Dear colleague,

A boron marker in silicon spreads by rare migration events, and the count of these events shapes the profile. The six problems below derive that profile and apply it to an anneal at 950 °C with $gt=20$.

The premises are these. Substitutional boron is at rest. Each atom is kicked out at a constant rate $g$, independently of the others. A kicked-out atom diffuses along the depth axis with diffusivity $D_m$ and returns to a substitutional site at rate $r$. The crystal is uniform and unbounded, and the marker starts as a unit-area delta function at $x=0$. I take $r$ and $D_m$ to infinity with $\lambda=\sqrt{D_m/r}$ fixed, so that flights take no time. Fourier transforms are $\hat f(k)=\int_{-\infty}^{\infty}f(x)e^{-ikx}\,dx$, and $\theta=gt$.

## Problem 1. How far does one flight carry an atom?

Find the probability density $f_1(x)$ of the displacement in one flight, and its transform.

**Solution.** The flight duration $s$ has density $re^{-rs}$. For given $s$ the displacement is Gaussian with variance $2D_ms$, and its transform is $e^{-D_mk^2s}$. Averaging over $s$ gives

$$\hat f_1(k)=\int_0^\infty re^{-rs}e^{-D_mk^2s}\,ds=\frac{r}{r+D_mk^2}=\frac{1}{1+k^2\lambda^2}.$$

The two-sided exponential has the same transform:

$$\int_{-\infty}^{\infty}\frac{e^{-|x|/\lambda}}{2\lambda}e^{-ikx}\,dx=\frac1\lambda\int_0^\infty e^{-x/\lambda}\cos kx\,dx=\frac1{1+k^2\lambda^2}.$$

Since the transform determines the density,

$$f_1(x)=\frac{1}{2\lambda}e^{-|x|/\lambda}.$$

The length $\lambda$ is therefore the mean absolute displacement per flight, and the mean square displacement per flight is $2\lambda^2$.

## Problem 2. How many flights does an atom make?

Find the probability $P_n(t)$ that an atom has made $n$ flights by time $t$.

**Solution.** Flights take no time, so each atom is available for kick-out at every instant. Hence

$$\frac{dP_0}{dt}=-gP_0,\qquad \frac{dP_n}{dt}=g(P_{n-1}-P_n)\quad(n\ge1),$$

with $P_0(0)=1$ and the other $P_n(0)=0$. Put $P_n=e^{-gt}Q_n$. Then $dQ_0/dt=0$ and $dQ_n/dt=gQ_{n-1}$. Successive integration gives $Q_n=(gt)^n/n!$, and so

$$P_n=e^{-\theta}\frac{\theta^n}{n!}.$$

This is the Poisson distribution, with mean $\theta$ and variance $\theta$. A fraction $e^{-\theta}$ of the atoms has never moved. Among the atoms that have moved, the share with a single flight is

$$\frac{P_1}{1-P_0}=\frac{\theta}{e^\theta-1}.$$

It tends to 1 as $\theta\to0$. In that limit the moved atoms have the profile $f_1$, a pure exponential on each side of the marker.

## Problem 3. What is the transform of the whole profile?

Combine the two distributions into the transform $\hat p(k,t)$ of the marker.

**Solution.** Successive flights are independent, so the displacement after $n$ flights has the transform $\hat f_1^{\,n}$. Weighting with $P_n$ and summing the exponential series gives

$$\hat p(k,t)=e^{-\theta}\sum_{n=0}^{\infty}\frac{1}{n!}\left(\frac{\theta}{1+k^2\lambda^2}\right)^n
=\exp\left[-\frac{gt\,k^2\lambda^2}{1+k^2\lambda^2}\right].$$

At $k=0$ this equals 1, which conserves the dose. For $k\to\infty$ it tends to $e^{-\theta}$, the weight of the delta function that remains at $x=0$.

## Problem 4. What are the width and the kurtosis?

Find the variance $\sigma^2$ and the excess kurtosis, defined as $\langle x^4\rangle/\sigma^4-3$.

**Solution.** For a symmetric density,

$$\ln\hat p=-\frac{\kappa_2k^2}{2}+\frac{\kappa_4k^4}{24}-\dots,$$

where $\kappa_2=\sigma^2$ and $\kappa_4=\langle x^4\rangle-3\sigma^4$. The result of Problem 3 expands as

$$\ln\hat p=-\theta\left(k^2\lambda^2-k^4\lambda^4+\dots\right).$$

Comparison of the coefficients gives $\kappa_2=2\theta\lambda^2$ and $\kappa_4=24\theta\lambda^4$. Therefore

$$\sigma^2=2g\lambda^2t,\qquad \frac{\kappa_4}{\sigma^4}=\frac{24\theta\lambda^4}{4\theta^2\lambda^4}=\frac{6}{gt}.$$

Matching the variance to $2Dt$ defines the effective diffusivity $D=g\lambda^2$.

To see the shape at large $\theta$, measure the wave number in units of $1/\sigma$ by writing $k=w/\sigma$. Then $k^2\lambda^2=w^2/(2\theta)$, and

$$\ln\hat p=-\frac{w^2/2}{1+w^2/(2\theta)}\longrightarrow-\frac{w^2}{2}\qquad(\theta\to\infty,\ w\text{ fixed}).$$

The distribution of $x/\sigma$ thus tends to a Gaussian of unit variance. This limit holds at fixed $x/\sigma$, so the far tail needs its own argument.

## Problem 5. What happens in the far tail?

Show that the tail has the exponential rate $1/\lambda$ at every $\theta>0$, and find where a Gaussian of equal variance becomes too steep.

**Solution.** Let $S(x)$ be the probability of a displacement larger than $x>0$. Atoms with a single flight give a lower bound:

$$S(x)\ge\theta e^{-\theta}\,\tfrac12e^{-x/\lambda}.$$

For an upper bound, choose a number $a$ with $0<a<1$. One flight has

$$\left\langle e^{ax/\lambda}\right\rangle_1=\frac12\left(\frac1{1-a}+\frac1{1+a}\right)=\frac1{1-a^2}.$$

The Poisson sum then gives $\langle e^{ax/\lambda}\rangle=\exp[\theta a^2/(1-a^2)]$, and Markov's inequality yields

$$S(x)\le\exp\left[\frac{\theta a^2}{1-a^2}-\frac{ax}{\lambda}\right].$$

Take logarithms of both bounds, multiply by $\lambda/x$ and let $x\to\infty$. The limiting values of $(\lambda/x)\ln S$ lie between $-1$ and $-a$. Since $a$ may be taken as close to 1 as desired,

$$\lim_{x\to\infty}\frac{\lambda}{x}\ln S(x)=-1\qquad\text{for every }\theta>0.$$

A small $\theta$ makes the whole moved profile exponential. A large $\theta$ makes the centre Gaussian and leaves the exponential rate of the far tail unchanged.

The slope is bounded too. Let $f_n$ be the density after $n$ flights. Away from the origin $|f_1'|=f_1/\lambda$. For $n\ge2$, $f_n$ is the convolution of $f_1$ with $f_{n-1}$, so $|f_n'|\le f_n/\lambda$. The Poisson sum $p$ of the moved atoms inherits this bound:

$$\left|\frac{d\ln p}{dx}\right|\le\frac1\lambda\qquad(x\ne0).$$

A Gaussian of variance $\sigma^2$ has logarithmic slope of magnitude $|x|/\sigma^2$. This exceeds $1/\lambda$ when

$$|x|>\frac{\sigma^2}{\lambda}=2gt\lambda.$$

Beyond that depth the Gaussian falls more steeply than the model profile can.

## Problem 6. What does this give at 950 °C and $gt=20$?

Take an assumed migration length $\lambda=3$ nm and an assumed anneal time $t=600$ s. Find the spread of the marker and compare its tail with a Gaussian of equal variance.

**Solution.** The temperature acts through $g$ and $\lambda$. With $gt$ given and $\lambda$ assumed, it enters no further formula. The lengths and rates below belong to this model system.

*Event count.* An atom makes 20 flights on average, with standard deviation $\sqrt{gt}=4.47$. The unmoved fraction is $e^{-gt}=2.06 \times 10^{-9}$. Among the moved atoms, the share with a single flight is 4.12 × 10⁻⁸.

*Width.* The results of Problem 4 give

- kick-out rate $g=0.0333$ s$^{-1}$;
- variance $\sigma^2=360$ nm$^2$, hence $\sigma=19.0$ nm;
- effective diffusivity $D=g\lambda^2=3.00 \times 10^{-15}$ cm$^2$/s;
- excess kurtosis $6/(gt)=0.300$.

*Profile in depth.* Let $u$ be $r$ times the total flight time of an atom. After $n\ge1$ flights, $u$ is a sum of $n$ independent exponential variables of mean 1, with density $u^{n-1}e^{-u}/(n-1)!$. Weighting with $P_n$ gives the density of $u$ for the moved atoms:

$$W(u)=e^{-\theta-u}\sum_{n=1}^{\infty}\frac{\theta^nu^{n-1}}{n!\,(n-1)!}=e^{-\theta-u}\sqrt{\frac{\theta}{u}}\;I_1\!\left(2\sqrt{\theta u}\right),$$

where $I_1$ is the modified Bessel function of the first kind. For given $u$ the displacement is Gaussian with variance $2D_mu/r=2\lambda^2u$. Hence

$$p(x)=\int_0^\infty W(u)\,\frac{e^{-x^2/(4\lambda^2u)}}{\sqrt{4\pi\lambda^2u}}\,du\qquad(x\ne0).$$

Divide by the Gaussian of variance $\sigma^2=2\theta\lambda^2$, and set $x=b\sigma$ and $u=\theta v$. The ratio of the model profile to the Gaussian becomes

$$\rho(b)=\theta\int_0^\infty e^{-\theta(1+v)}\,I_1\!\left(2\theta\sqrt v\right)\exp\left[\frac{b^2}{2}\left(1-\frac1v\right)\right]\frac{dv}{v}.$$

Numerical integration at $\theta=20$ gives:

| Distance from marker | $x$ (nm) | $\rho$ |
|---|---:|---:|
| $2\sigma$ | 37.9 | 0.952 |
| $4\sigma$ | 75.9 | 3.12 |
| $6\sigma$ | 114 | 137 |

The model profile lies below the Gaussian at $2\sigma$ and above it at $4\sigma$, and the ratio is larger still at $6\sigma$. Beyond $2gt\lambda=120$ nm, which is 6.32 standard deviations, the Gaussian is steeper than the limit $1/\lambda$ allows. A Gaussian fitted to the variance therefore gives the correct $g\lambda^2t$ while it underestimates the boron concentration in the far tail. The variance fixes the product $g\lambda^2$, and the kurtosis fixes $gt$. Together with the anneal time, the two moments determine $g$ and $\lambda$ separately.

How far from the marker can a Gaussian of equal variance stand in for the model profile? The plot shows both densities on a logarithmic scale for $gt=20$ and $\lambda=3$ nm, without the delta function of the unmoved atoms. The curves nearly coincide out to about $2\sigma=37.9$ nm, but in the far tail the Gaussian drops well below the model profile, and the vertical line marks the distance $2gt\lambda$ beyond which it is steeper than $1/\lambda$ allows.

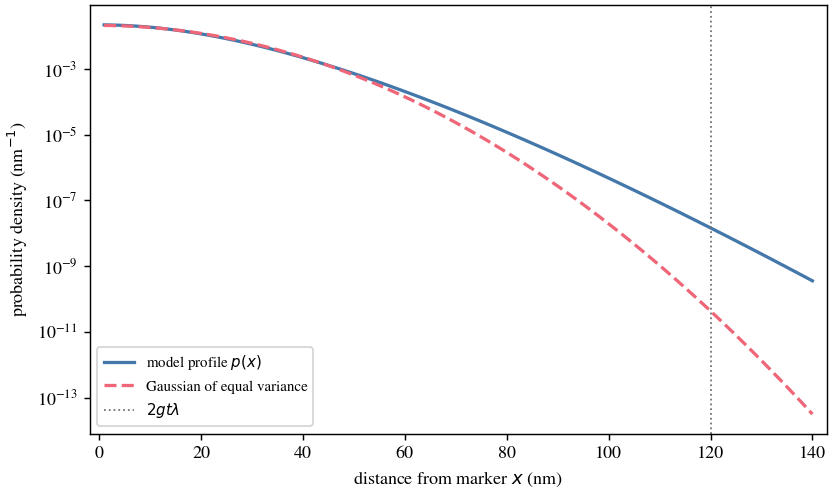

